## Appendix: Oxygen depletion in the competition between capture and radical recombination

### Result and conventions

Let $R(t)$ be the number density of metal-centred radicals in an organotin film, with $R(0)=R_0$. All radicals are present at $t=0$, the film is uniform, and trapped radicals do not return. Each capture event consumes one O$_2$ molecule and yields one oxidised site. Capture has the rate $k_1R$. Pairwise loss is defined by its effect on the radical density, $dR/dt=-k_2R^2$, so $k_2$ already counts both radicals lost in a pair. Together,

$$\frac{dR}{dt}=-k_1R-k_2R^2 .$$

The fraction of radicals turned into oxidised sites is $f=\frac{1}{R_0}\int_0^\infty k_1R\,dt$. Changing the variable from $t$ to $R$ gives

$$f_0=\frac{1}{R_0}\int_0^{R_0}\frac{k_1\,dR}{k_1+k_2R}=\frac{\ln(1+y)}{y},\qquad y=\frac{k_2R_0}{k_1}.$$

### Where constant oxygen enters

Capture is a reaction between two species. With $C(t)$ the density of dissolved oxygen and $k_o$ the bimolecular rate constant, its rate is $k_oCR$. The form $k_1R$ with constant $k_1$ therefore assumes $C(t)=C_0$ throughout the decay, and then $k_1=k_oC_0$. The assumption is used in the change of variable: the integrand depends on $R$ alone because $k_1$ does not change with time.

The stock of oxygen sets a limit that the formula does not contain. Capture of a fraction $f$ consumes $fR_0$ molecules per volume. Relative to the initial stock this is $fs$, where

$$s=\frac{R_0}{C_0}.$$

In a film that receives no oxygen during the decay, $fs\le1$ must hold. The constant-oxygen result violates this bound when $s\ln(1+y)/y>1$.

### The sealed film

Drop the assumption and let the film be sealed, so that oxygen is consumed and not replaced:

$$\frac{dR}{dt}=-k_oCR-k_2R^2,\qquad \frac{dC}{dt}=-k_oCR .$$

Keep $k_1=k_oC_0$ as the initial capture rate, and keep $y=k_2R_0/k_1$. Write $r=R/R_0$ and $c=C/C_0$, and replace time by the accumulated radical exposure

$$v=k_1\int_0^t r(t')\,dt' .$$

Since $dv=k_1r\,dt$, both equations become linear:

$$\frac{dc}{dv}=-sc,\qquad \frac{dr}{dv}=-c-yr,\qquad f=\int c\,dv .$$

The first gives $c=e^{-sv}$. With $r(0)=1$, the second gives for $y\ne s$

$$r(v)=e^{-yv}-\frac{e^{-sv}-e^{-yv}}{y-s}.$$

Two cases follow.

**Radicals run out first, $s<1+y$.** The density $r$ reaches zero at the finite exposure

$$v_*=\frac{\ln(1+y-s)}{y-s},$$

which corresponds to $t\to\infty$. Integrating $c$ up to $v_*$ yields

$$f=\frac{1-e^{-sv_*}}{s}=\frac{1-(1+y-s)^{-s/(y-s)}}{s}.$$

At $y=s$ the limit is $v_*=1$ and $f=(1-e^{-s})/s$.

**Oxygen runs out first, $s\ge1+y$.** Now $r$ stays positive at every finite $v$, and the exposure grows without bound. Then

$$f=\int_0^\infty e^{-sv}\,dv=\frac1s=\frac{C_0}{R_0}.$$

Every dissolved molecule is used, and the remaining radicals are lost in pairs.

### The first correction

For small $s$ at fixed $y$ the first case applies. Define $g(z)=\ln(1+z)/z$, so that $f_0=g(y)$ and $v_*=g(y-s)$. Expanding the exponential in $f$ gives $f=v_*-\tfrac12sv_*^2+O(s^2)$, while $v_*=g(y)-s\,g'(y)+O(s^2)$. Hence

$$f=f_0+f_1+O(s^2),\qquad f_1=-s\left[g'(y)+\tfrac12g(y)^2\right].$$

With $g'(y)=\frac{1}{y(1+y)}-\frac{\ln(1+y)}{y^2}$ this becomes

$$f_1=-\frac{s}{y^2}\,h(y),\qquad h(y)=\frac{y}{1+y}-\ln(1+y)+\tfrac12\ln^2(1+y).$$

The two terms in the square bracket have opposite effects. The term $\tfrac12g^2$ expresses the thinning of oxygen during the exposure and lowers the captured fraction. The term $g'$ is negative: slower capture leaves radicals in place for longer, and this added exposure restores part of the loss.

The net sign follows from $h(0)=0$ and

$$h'(y)=\frac{1}{1+y}\left[\ln(1+y)-\frac{y}{1+y}\right].$$

The bracket vanishes at $y=0$ and has the derivative $y/(1+y)^2>0$. Thus $h>0$ for $y>0$, and $f_1$ is negative.

The parameters $s$ and $y$ both contain $C_0$. Their ratio does not:

$$\beta=\frac ys=\frac{k_2}{k_o}.$$

A change of solubility at fixed rate constants therefore moves $s$ and $y$ together. Substituting $y=\beta s$ in the closed result for small $s$ gives

$$f=1-\frac{\beta s}{2}+\frac{\beta(2\beta-1)s^2}{6}+O(s^3),$$

whereas

$$f_0=1-\frac{\beta s}{2}+\frac{\beta^2s^2}{3}+O(s^3).$$

The difference is $-\beta s^2/6$ to this order. Recombination lowers the captured fraction at first order in $R_0/C_0$, and oxygen depletion enters at second order.

### Partial supply from outside

Let oxygen also enter by a uniform exchange with a reservoir that holds the film at $C_0$ in equilibrium:

$$\frac{dC}{dt}=-k_oCR+\kappa(C_0-C),\qquad \kappa\ge0 .$$

In the exposure variable,

$$\frac{dc}{dv}=-sc+\frac{\kappa(1-c)}{k_1r}.$$

Starting from $c=1$, the oxygen density cannot rise above $1$, because the right-hand side is negative there. The exchange term is then non-negative, so $c\ge e^{-sv}$. The radical equation has the solution

$$r(v)=e^{-yv}\left[1-\int_0^v c(u)\,e^{yu}\,du\right],$$

so a larger $c$ at each exposure gives a smaller $r$. Integrating the radical equation from $r=1$ to $r=0$ gives

$$f=1-y\int r\,dv ,$$

and a smaller $r$ means a larger $f$. Therefore

$$f_{\mathrm{sealed}}\le f\le f_0 .$$

Within this exchange model, the sealed film gives the largest correction to the constant-oxygen result.

### Size in a dense film with low oxygen solubility

Consider a model of a dense vapour-deposited organotin film. Its initial radical density is assumed to be $R_0=$ 10¹⁸ $\mathrm{cm^{-3}}$, and the ratio of rate constants is assumed to be $\beta=$ 0.5. Low solubility is represented by an assumed dissolved-oxygen density $C_0=$ 2 × 10¹⁷ $\mathrm{cm^{-3}}$. The film is taken as sealed during the decay. These choices give $s=$ 5 and $y=$ 2.50.

Two further model films, with assumed oxygen densities of 5 × 10¹⁸ and 10¹⁸ $\mathrm{cm^{-3}}$ and the same $R_0$ and $\beta$, have a smaller difference $f_0-f$ than the low-solubility film.

| $C_0$ ($\mathrm{cm^{-3}}$) | $s$ | $y$ | $f_0$, constant oxygen | $f_1$, first correction | $f_0+f_1$ | $f$, sealed film |
|---|---|---|---|---|---|---|
| 5 × 10¹⁸ | 0.200 | 0.100 | 0.953 | −0.00282 | 0.950 | 0.950 |
| 10¹⁸ | 1 | 0.500 | 0.811 | −0.0403 | 0.771 | 0.750 |
| 2 × 10¹⁷ | 5 | 2.50 | 0.501 | −0.197 | 0.304 | 0.200 |

In the low-solubility film the first correction is −0.197, which lowers the constant-oxygen fraction by 39.3 %. The full sealed-film result lowers it by 60.1 %. The first correction thus has the right sign but supplies 65.4 % of the full change. Here $s$ is larger than one, so the expansion in small $s$ does not justify stopping at its first term; the closed result gives the size.

The stock of oxygen explains the difference. The constant-oxygen formula would consume 2.51 times the oxygen initially dissolved. The model film satisfies $s>1+y$, so oxygen runs out first and $f=C_0/R_0$. The fraction of radicals lost in pairs is 0.800, against 0.499 from the constant-oxygen formula.

Two oxygen densities mark the change of behaviour at fixed $R_0$ and $\beta$. Inserting $y=\beta s$ in the condition $sf_0>1$ shows that the constant-oxygen formula consumes more than the stock when

$$C_0<\frac{\beta R_0}{e^\beta-1},$$

which is 7.71 × 10¹⁷ $\mathrm{cm^{-3}}$ in the model. For $\beta<1$, the condition $s\ge1+y$ for complete use of the oxygen becomes

$$C_0\le(1-\beta)R_0,$$

which is 5.00 × 10¹⁷ $\mathrm{cm^{-3}}$. Below this second density the oxidised fraction in the sealed film is proportional to the oxygen solubility and independent of both rate constants. With exchange at a finite rate $\kappa$, the fraction in the low-solubility film lies between 0.200 and 0.501.

Replacing constant oxygen by a finite stock in a sealed film lowers the captured fraction, which is plotted here against $C_0$ at fixed $R_0=$ 10¹⁸ $\mathrm{cm^{-3}}$ and $\beta=$ 0.5. The curves for $f_0$ and $f$ nearly coincide at high $C_0$ and separate as $C_0$ falls, while $f_0+f_1$ closes only part of the gap. To the left of the marked density $(1-\beta)R_0$ oxygen runs out first, and the sealed-film curve follows $f=C_0/R_0$.

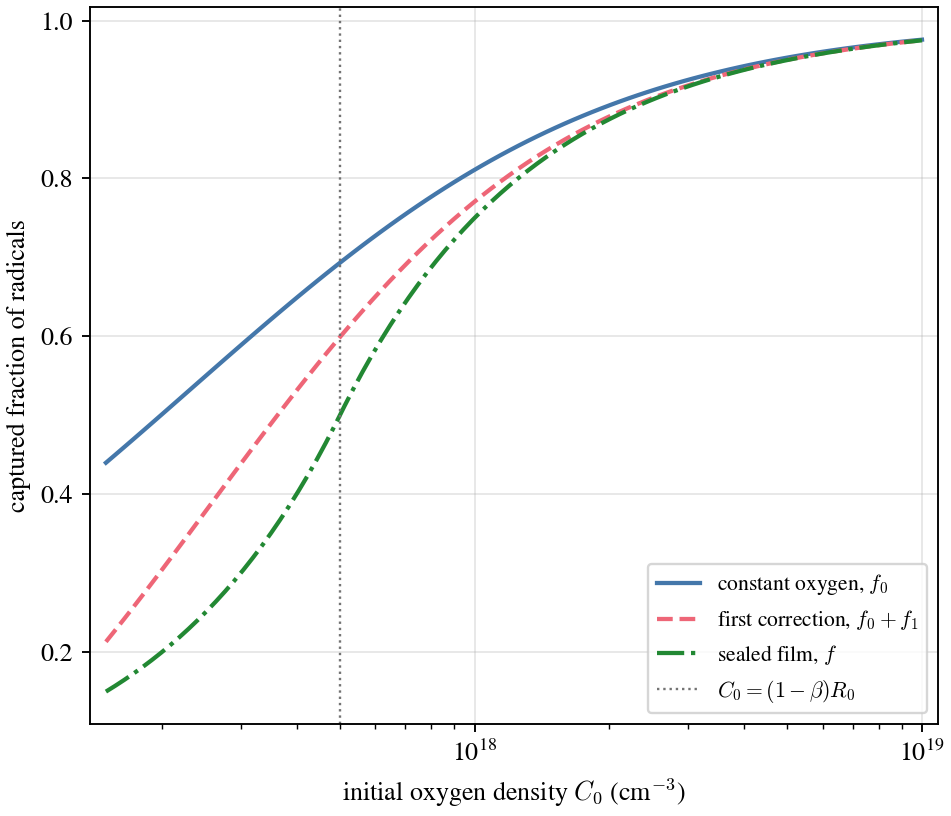

